# Appendix: The Calogero bound for monotonic wells

A particle of mass $m$ moves in a central potential $V(r)$. With $U=(2/\hbar^2)\,mV$, the reduced radial function of an s state of energy $E$ obeys $-u''+Uu=(2/\hbar^2)\,mEu$ and $u(0)=0$, where a prime means $d/dr$. The number of s levels with $E<0$, spin not counted, is $N_0$.

Unless stated otherwise, $V$ is continuously differentiable on $0\le r<\infty$, with $V\le0$ and $dV/dr\ge0$. Define

$$q(r)=\sqrt{|U(r)|},\qquad I=\int_0^\infty q\,dr ,$$

and take $I$ to be finite. Then $q$ is bounded, does not increase and tends to zero at infinity. For a bounded potential that vanishes at infinity, Sturm's oscillation theorem states that $N_0$ equals the number of zeros in $0<r<\infty$ of the zero-energy solution,

$$u''+q^2u=0,\qquad u(0)=0,\quad u'(0)=1. \tag{A1}$$

## Problem 1. The phase equation

Let $V<0$ everywhere, so that $q$ is positive and continuously differentiable. Define an amplitude $\rho>0$ and a continuous phase $\theta$ by

$$qu=\rho\sin\theta,\qquad u'=\rho\cos\theta,\qquad \theta(0)=0 .$$

Find the equation for $\theta$, and express through $\theta$ the number of zeros of $u$ in $0<r\le b$.

**Solution.** A nonzero solution of (A1) cannot vanish together with its derivative, so $\rho^2=q^2u^2+u'^2$ is positive and $\theta$ is well defined. Differentiating and using $u''=-q^2u$ gives

$$\rho^2\theta'=(qu)'u'-qu\,u''=q\,(u'^2+q^2u^2)+q'uu' .$$

Since $uu'=\rho^2\sin2\theta/(2q)$, the amplitude drops out:

$$\theta'=q+\frac{q'}{2q}\sin2\theta . \tag{A2}$$

Wherever $\theta$ is a multiple of $\pi/2$, the second term vanishes and $\theta'=q>0$. Each such level is therefore crossed upward, and at most once. The zeros of $u$ are the points where $\theta$ is a multiple of $\pi$, so their number in $0<r\le b$ is the integer part $\lfloor\theta(b)/\pi\rfloor$.

## Problem 2. The bound

Prove the Calogero bound

$$N_0\le\frac{2}{\pi}\int_0^\infty\sqrt{|U(r)|}\,dr=\frac{2I}{\pi}, \tag{A3}$$

first for $V<0$ and then for $V\le0$.

**Solution.** Let $r_0=0$, and let $r_1<\dots<r_N$ be the first $N$ positive zeros of $u$, so that $\theta(r_n)=n\pi$. Between $r_{n-1}$ and $r_n$ lies one point $s_n$ with $\theta(s_n)=(n-\tfrac12)\pi$. On the interval $[r_{n-1},s_n]$ one has $\sin2\theta\ge0$. Monotonicity of the well means $q'\le0$, so (A2) gives $\theta'\le q$ there. Integration yields

$$\frac{\pi}{2}=\theta(s_n)-\theta(r_{n-1})\le\int_{r_{n-1}}^{s_n}q\,dr . \tag{A4}$$

The $N$ intervals do not overlap, and $q$ is positive outside them as well. Adding the inequalities gives $N\pi/2\le I$. The number of zeros is thus finite and at most $2I/\pi$, and the oscillation theorem turns this statement into (A3).

If $V$ vanishes beyond some radius, choose a length $d$ and a wave number $\varepsilon>0$, and deepen the well to

$$\tilde q^{\,2}=q^2+\varepsilon^2e^{-2r/d}.$$

The new well is strictly negative and monotonic, and $\tilde q\le q+\varepsilon e^{-r/d}$. By the min–max principle, deepening a well cannot reduce the number of levels. Hence $N_0\le(2/\pi)(I+\varepsilon d)$ for every $\varepsilon$, and $\varepsilon\to0$ gives (A3).

In particular, a monotonic well with $I<\pi/2$ binds no s level.

## Problem 3. The square well and the best constant

Count the s levels of the square well $V=-V_0$ for $r<R$ and $V=0$ for $r>R$. Show that the constant $2/\pi$ in (A3) cannot be lowered.

**Solution.** Put $q_0=\sqrt{(2/\hbar^2)\,mV_0}$, so that $I=q_0R$. The well is bounded and vanishes at infinity, so the oscillation theorem applies, with $u$ and $u'$ continuous at the step. The zero-energy solution is

$$u=\frac{\sin q_0r}{q_0}\quad(r\le R),\qquad u=\frac{\sin I}{q_0}+(r-R)\cos I\quad(r>R).$$

It has $\lfloor I/\pi\rfloor$ zeros in $0<r\le R$. The straight line outside adds one more if $\sin I\cos I<0$. Together,

$$N_0=n\qquad\text{for}\qquad \left(n-\tfrac12\right)\pi<I\le\left(n+\tfrac12\right)\pi .$$

The $n$th level appears as $2I/\pi$ passes $2n-1$, in agreement with (A3). At the first threshold, $I=\pi/2$, the right side of (A3) equals 1. There $u$ is constant outside the well and not normalisable, while every larger $I$ gives $N_0\ge1$. The square well therefore saturates the bound as $I$ approaches its first threshold from above.

To reach the same limit with differentiable wells, keep $q=q_0$ for $r\le R$ and attach the tail $q=q_0e^{-(r-R)^2/d^2}$ for $r>R$. This well satisfies the premises of (A3) and has

$$I=q_0\left(R+\tfrac12\sqrt\pi\,d\right).$$

It is nowhere shallower than the square well, so it binds an s level whenever $q_0R>\pi/2$. Letting $d\to0$ and $q_0R\to\pi/2$ from above brings $2I/\pi$ arbitrarily close to 1 with $N_0\ge1$. Any smaller constant in (A3) would be violated by one of these wells.

## Problem 4. Semiclassical count and strong coupling

Define the semiclassical count $N_{\rm sc}$ as the area of the region $E<0$ in the radial phase plane $(r,p)$, divided by $2\pi\hbar$. Compare it with (A3). Then replace a well with $V<0$ by $gV$ and find how $N_0$ grows as the coupling $g\to\infty$.

**Solution.** The condition $p^2/2m+V<0$ means $|p|<\hbar q(r)$. The region has area $2\hbar I$, so

$$N_{\rm sc}=\frac{I}{\pi},$$

and the bound (A3) is twice the semiclassical count.

For the growth of $N_0$, choose a radius $b$ and define, at $g=1$,

$$J=\int_0^b q\,dr,\qquad T=\int_b^\infty q\,dr,\qquad L=\int_0^b\frac{|q'|}{2q}\,dr=\frac12\ln\frac{q(0)}{q(b)} .$$

The coupling multiplies $q$ by $\sqrt g$. It therefore multiplies $J$ and $T$ by $\sqrt g$ and leaves $L$ unchanged. Integrating (A2) with $|\sin2\theta|\le1$ gives

$$\left|\theta(b)-\sqrt g\,J\right|\le L .$$

By Problem 1, the number of zeros in $0<r\le b$ is greater than $\theta(b)/\pi-1$ and at most $\theta(b)/\pi$. If $M\ge1$ further zeros lie beyond $b$, they enclose $M-1$ intervals of the kind used in (A4), so $M\le1+2\sqrt g\,T/\pi$. Hence

$$\frac{\sqrt g\,J-L}{\pi}-1<N_0\le\frac{\sqrt g\,(J+2T)+L}{\pi}+1 .$$

Divide by $\sqrt g\,I/\pi$, with $I=J+T$ taken at $g=1$. As $g\to\infty$ at fixed $b$, the two sides tend to $1-T/I$ and $1+T/I$. Since $b$ is arbitrary and $T\to0$ as $b\to\infty$,

$$\lim_{g\to\infty}\frac{N_0}{\sqrt g\,I/\pi}=1 .$$

The bound, which equals $2\sqrt g\,I/\pi$, thus grows with the same power $\sqrt g$ as the number of levels, and is asymptotically twice that number.

## Problem 5. The Woods–Saxon well of a model sodium cluster

Model a valence electron of a sodium cluster as an independent particle with the free-electron mass in the potential

$$V(r)=-\frac{V_0}{1+e^{(r-R)/a}},\qquad R=N_{\rm a}^{1/3}\,r_{\rm a}.$$

The cluster has $N_{\rm a}$ = 20 atoms. The assumed parameters of the model are the depth $V_0$ = 6 eV, the surface thickness $a$ = 0.07 nm and the radius per atom $r_{\rm a}$ = 0.22 nm. Evaluate the bound, and find a depth below which a well of this shape binds no s level.

**Solution.** The potential is smooth, negative and increasing, and it decays exponentially, so the premises of (A3) hold. With $q_0=\sqrt{(2/\hbar^2)\,mV_0}$ and $\gamma=q_0a$, the substitution $y=e^{(R-r)/2a}$, $dr=-2a\,dy/y$, gives

$$I=q_0\int_0^\infty\frac{dr}{\sqrt{1+e^{(r-R)/a}}}=2\gamma\int_0^{e^{R/2a}}\frac{dy}{\sqrt{1+y^2}}=2\gamma\,\operatorname{arsinh}e^{R/2a}.$$

The bound becomes

$$N_0\le\frac{4\gamma}{\pi}\,\operatorname{arsinh}e^{R/2a}. \tag{A5}$$

For the model, $R$ = 0.597 nm, $q_0$ = 12.5 nm$^{-1}$, $\gamma$ = 0.878 and $I$ = 8.71. The right side of (A5) is 5.55. Because $N_0$ is an integer, the model cluster has at most 5 bound s levels.

At fixed $R$ and $a$, the right side of (A5) is proportional to $\sqrt{V_0}$. It falls below 1 when $V_0$ is less than

$$V_{\min}=\frac{\hbar^2}{2m}\left(\frac{\pi}{4a\,\operatorname{arsinh}e^{R/2a}}\right)^2.$$

For the assumed geometry, no s level is bound at depths below 0.195 eV.

## Problem 6. The number of s levels of the model cluster

Solve the zero-energy equation for the well of Problem 5, determine $N_0$, and compare it with the bound.

**Solution.** Put $z=-e^{(R-r)/a}$. Then $d/dr=-(z/a)\,d/dz$ and $q^2=-q_0^2z/(1-z)$, so the equation $w''+q^2w=0$ becomes

$$z(1-z)\frac{d^2w}{dz^2}+(1-z)\frac{dw}{dz}-\gamma^2w=0 .$$

This is the hypergeometric equation with parameters $i\gamma$, $-i\gamma$ and $1$. The solution that tends to 1 as $r\to\infty$ is real:

$$w(r)={}_2F_1\!\left(i\gamma,-i\gamma;1;-e^{(R-r)/a}\right).$$

At the origin the model gives $w(0)$ = −0.134, which is not zero.

The zeros of $w$ count those of the solution $u$ of (A1). The Wronskian $u'w-uw'$ is constant and equals $w(0)$, so

$$\left(\frac uw\right)'=\frac{w(0)}{w^2}.$$

The ratio $u/w$ is therefore strictly monotonic between its poles, which are the zeros of $w$. It starts from zero at the origin and has no further zero before the first pole. Between consecutive poles it runs through all real values. It does so beyond the last pole too, because $w\to1$ makes it grow linearly in magnitude. Each positive zero of $w$ is thus followed by one zero of $u$, and $N_0$ equals the number of positive zeros of $w$.

Numerical solution of $w=0$ gives three zeros, at $x_1$ = 0.0179 nm, $x_2$ = 0.269 nm and $x_3$ = 0.527 nm. Two arguments show that there are no others.

1. For $r>R$ one has $-1<z<0$ and $w=\sum_n c_nz^n$, with $c_0=1$ and $c_{n+1}/c_n=(n^2+\gamma^2)/(n+1)^2$. Since $\gamma<1$ in the model, the series alternates with terms of decreasing size. Hence $w>1-\gamma^2|z|>0$ in this region.
2. Since $q\le q_0$, Sturm's comparison theorem keeps any two zeros at least $\pi/q_0$ = 0.250 nm apart. Here $x_1<\pi/q_0$, both $x_2-x_1$ and $x_3-x_2$ are smaller than $2\pi/q_0$, and $x_3+\pi/q_0>R$. No room is left for another zero in $0<r\le R$.

The model cluster therefore has $N_0=3$ bound s levels. Its semiclassical count is $N_{\rm sc}$ = 2.77, and its Calogero bound is twice that, 5.55, which allows at most 5 levels.

The number of bound s levels $N_0$ is plotted against the depth $V_0$ at fixed $R$ = 0.597 nm and $a$ = 0.07 nm, together with the bound (A5) and $N_{\rm sc}$. It rises by one each time $w(0)$ changes sign, and the first level appears not far above $V_{\min}$ = 0.195 eV, where the bound passes 1. In deeper wells the staircase follows the semiclassical count, and the bound is about twice the true number.

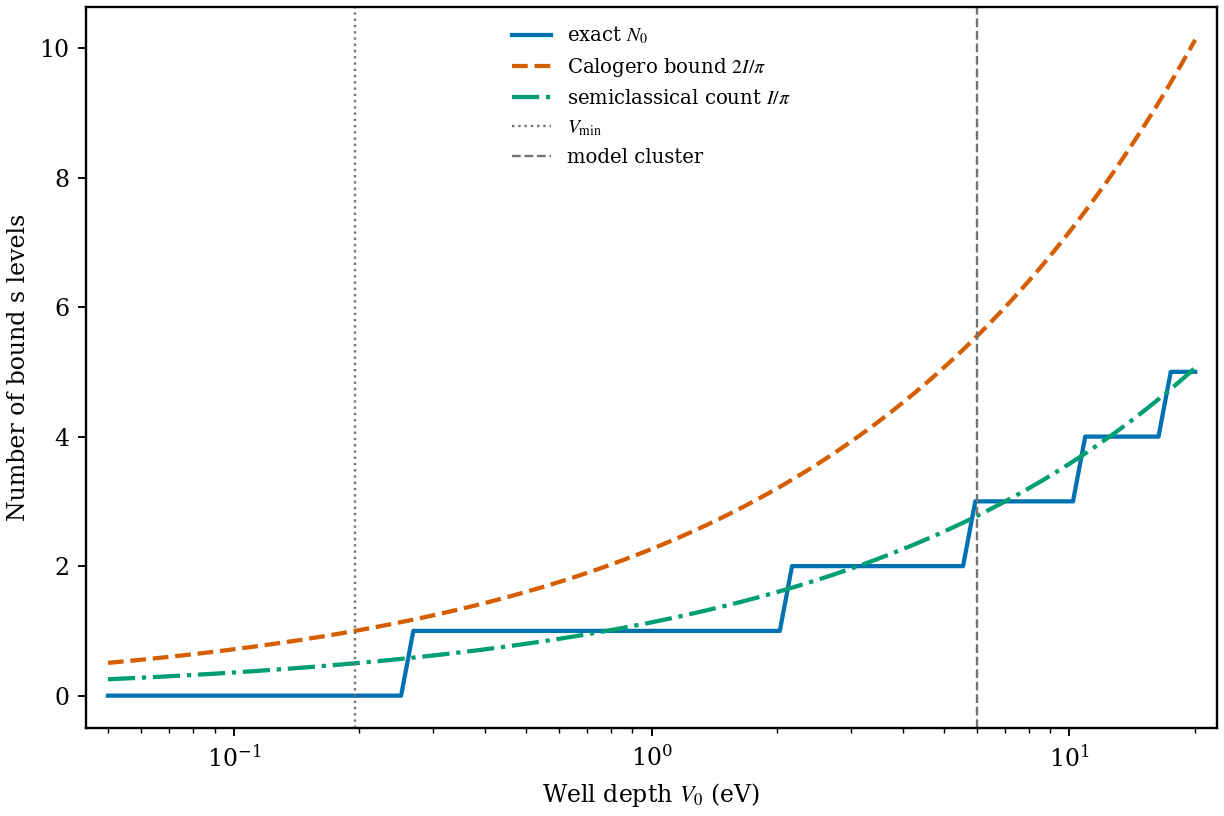

